Working notes: a d-wave resonance from bound-state energies

The data

I want the position and width of a resonance modelled on the ²Π_g state of N₂⁻, starting from energies at which the extra electron is bound. An added attraction of depth λ binds it by an energy ε, counted from the neutral molecule plus an electron at rest, with the nuclei fixed. The values below are made for the exercise and rounded to steps of Δ = 1 meV. I take the depths as free of error.

Row 1: λ = 4 eV, ε = 0.254 eV
Row 2: λ = 6 eV, ε = 1.574 eV
Row 3: λ = 9 eV, ε = 3.654 eV
Row 4: λ = 13 eV, ε = 6.548 eV
Row 5: λ = 20 eV, ε = 11.831 eV

The state I am after lies at λ = 0.

The model

A Π_g orbital is even under inversion and carries one unit of angular momentum about the axis, so its lowest partial wave is l = 2. I keep that wave alone and treat one nonrelativistic electron of mass m with the Hamiltonian H + λU. H contains a real spherical potential V that vanishes beyond a radius a, while U = −1 for r < a and U = 0 outside. Neither V nor a is known to me. All my results belong to this model, and I leave l general until the inversion.

I write E = −ε = ħ²k²/(2m) with k = iκ, so that a bound state has κ > 0. With z = κa and W = ħ²/(2ma²), the binding energy is ε = Wz². A resonance is a solution with Re k > 0 and Im k < 0, and its energy is E = Er − iΓ/2.

Inside the radius, the regular reduced radial function u depends on E and λ through their sum. So does its logarithmic derivative B = a u′(a)/u(a). Differentiating the radial equation with respect to E gives (u ∂u′/∂E − u′ ∂u/∂E)′ = −(2m/ħ²)u², and integrating from 0 to a gives

∂B/∂E = −(2ma/ħ²) ∫u² dr / u(a)² < 0.

My last premise is that B is linear in E + λ over the whole range used, including the complex energies of the continuation:

B = −l − (E + λ − λ₀)/G.   (1)

This defines λ₀ and G, and the negative slope makes G positive.

Outside, the decaying solution is √r K_(l+1/2)(κr), with K the modified Bessel function. Its logarithmic derivative at a is −l − f_l(z), where f_l = z K_(l−1/2)(z)/K_(l+1/2)(z). The Bessel recurrence gives

f₀ = z,   f_l = z²/(2l − 1 + f_(l−1)),

and therefore

f₁ = z²/(1 + z),   f₂ = z²(1 + z)/(3 + 3z + z²).

Matching the two logarithmic derivatives, I obtain

λ = λ₀ + Wz² + G f_l(z).   (2)

The level reaches threshold, z = 0, at λ = λ₀.

Through the threshold

For l ≥ 1, induction on the recurrence shows that f_l starts with z²/(2l − 1) and that its lowest odd term is (−1)^l z^(2l+1)/D², with D = (2l − 1)!!. Equation (2) then reads

λ − λ₀ = Cz²[1 + O(z)],   C = W + G/(2l − 1) > 0.

Thus x = √(λ − λ₀) = √C z[1 + O(z)] is analytic in z, with nonzero slope at z = 0. By the inverse function theorem z, and with it k, is analytic in x near x = 0, and κ = x/(a√C) to leading order.

For λ < λ₀ I choose x = −i√(λ₀ − λ), which makes Re k positive. With y = ka = iz, equation (2) becomes

λ₀ − λ = Cy² + (higher even powers with real coefficients) + iG y^(2l+1)/D² + …

The left side is real, so to leading order C Im(y²) = −G (Re y)^(2l+1)/D². Since E = Wy², the bound state has turned into a resonance with

Γ = [2WG/(CD²)] (Er/W)^(l+1/2)   for Er → 0.   (3)

For l = 0, equation (2) is instead λ − λ₀ = Wz² + Gz. There κ = (λ − λ₀)/(Ga) to leading order, linear in the coupling. The square-root branch point sits where dλ/dz vanishes, at z = −G/(2W), which is a negative κ.

Inferring the parameters

From here on l = 2 and f = f₂. I determine λ₀, G and a from rows 1, 3 and 5 and hold the other two back. Each row supplies κᵢ = √(2mεᵢ)/ħ and dᵢ = λᵢ − εᵢ, and (2) says dᵢ = λ₀ + G f(κᵢa). Differences remove λ₀, and their ratio removes G:

[f(κ₅a) − f(κ₁a)]/[f(κ₃a) − f(κ₁a)] = (d₅ − d₁)/(d₃ − d₁) = 2.7644.

Bracketing a root between 1 Å and 2 Å, and writing zᵢ = κᵢa, I find

a = 1.2994 Å, hence W = 2.257 eV,
G = (d₃ − d₁)/[f(z₃) − f(z₁)] = 4.003 eV,
λ₀ = d₁ − G f(z₁) = 3.5999 eV.

Continuing to λ = 0

With μ = λ₀ − λ, clearing the denominator in (2) gives a quartic,

P = μ(3 + 3z + z²) + z²[Wz² + (3W + G)(1 + z)] = 0.

I need to know which root descends from the bound state. For μ > 0, P is positive at every real z ≥ −1. To cover z < −1 I put z = −1 − v:

P = Wv⁴ + (W − G)v³ + (μ − 2G)v² + (W − G − μ)v + W + μ.

The inferred values satisfy λ₀ < 2G and λ₀ < 4(G − W). For 0 < μ ≤ λ₀ the coefficients therefore change sign twice, and P is negative at v = 1. By Descartes' rule of signs there are two real roots, both below z = −1. The pair that leaves z = 0 consequently stays complex all the way to λ = 0, and its member with Im z < 0 is the resonance.

At μ = λ₀ this root gives

ka = iz = 0.9689 − 0.0359i,
Er = 2.115 eV,   Γ = 0.314 eV.

The threshold form (3) at the same Er gives the larger width 0.476 eV, so I keep the root of the quartic as my result.

The threshold form (3) and the root of the quartic are compared in the figure, which shows Γ against Er as λ falls below λ₀, with W = 2.257 eV and G = 4.003 eV held fixed. The two widths agree as Er → 0, but (3) rises faster and at λ = 0 is too large by a factor of 1.5.

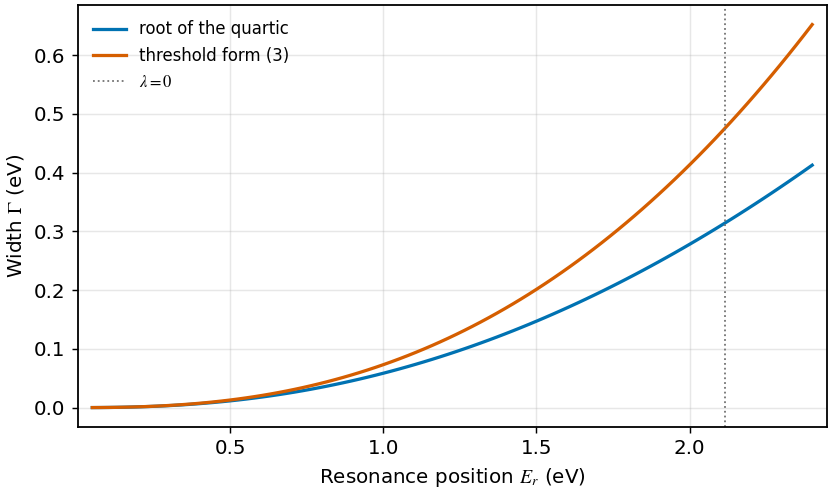

How the errors carry through

I vary (2) at fixed λ, to first order. Because z is proportional to a√ε, δz/z = δa/a + δε/(2ε). With f′ = df/dz this leads to

0 = δλ₀ + f δG + Gzf′ δa/a + S δε,
S = 1 + Gf′/(2Wz),
f′ = z(6 + 12z + 6z² + z³)/(3 + 3z + z²)².

Collecting the parameter changes in the column δp = (δλ₀, δG, δa/a), I have

δε = j(z) δp,   with the row j(z) = −(1, f, Gzf′)/S.   (4)

Let J be the matrix with rows j(z₁), j(z₃), j(z₅), and let M be its inverse. The three data errors then produce δp = M (δε₁, δε₃, δε₅)ᵀ.

I treat the rounding errors as independent and uniform within ±Δ/2, so each has the standard deviation σ = Δ/√12 = 0.289 meV. The covariance of δp is σ²MMᵀ, which gives

σ(λ₀) = 0.54 meV,   σ(G) = 12 meV,   σ(a) = 0.0025 Å.

The errors of G and a have the correlation coefficient -0.9990.

Equation (4) holds at complex z too. At the resonance ε = −Er + iΓ/2, so with the row of complex weights w = j(z)M evaluated there,

δEr = −Σ Re(wᵢ) δεᵢ,   δΓ = 2 Σ Im(wᵢ) δεᵢ.

The sensitivities are:

Row 1: ∂Er/∂ε = -3.36, ∂Γ/∂ε = 2.02
Row 3: ∂Er/∂ε = 3.04, ∂Γ/∂ε = -3.33
Row 5: ∂Er/∂ε = -0.74, ∂Γ/∂ε = 1.14

Adding in quadrature gives σ(Er) = 1.3 meV and σ(Γ) = 1.2 meV. With the three independent errors combined, σ(Γ) is 4.1 times the standard deviation σ of one datum.

The choice of rows enters through M. Since zf′ − 2f = −2z⁴/9 + O(z⁵), the second and third columns of J become proportional as the data approach threshold. To leading order such data fix the product Ga² and leave its factors open, whereas (3) needs them separately. With rows 1, 2 and 3 in J, at the same parameters, σ(Γ) rises to 5.2 meV.

Checks

For rows 2 and 4, equation (2) predicts ε = 1.5740 eV and 6.5482 eV. These differ from the data by 0.02 meV and 0.17 meV. Rounding allows a first-order difference of up to (Δ/2)(1 + Σ|wᵢ|), with w now evaluated at the predicted bound state. These limits are 1.08 meV and 1.20 meV, so both rows are consistent with premise (1).

The table was generated from (2) with the assumed values λ₀ = 3.6 eV, G = 4 eV and a = 1.3 Å. Each component of δp that separates my inferred parameters from these lies within its first-order rounding limit, which is Δ/2 times the sum of absolute values in the corresponding row of M.

The resonance of the model, with one standard deviation from rounding, is

Er = (2.1153 ± 0.0013) eV,   Γ = (0.3142 ± 0.0012) eV.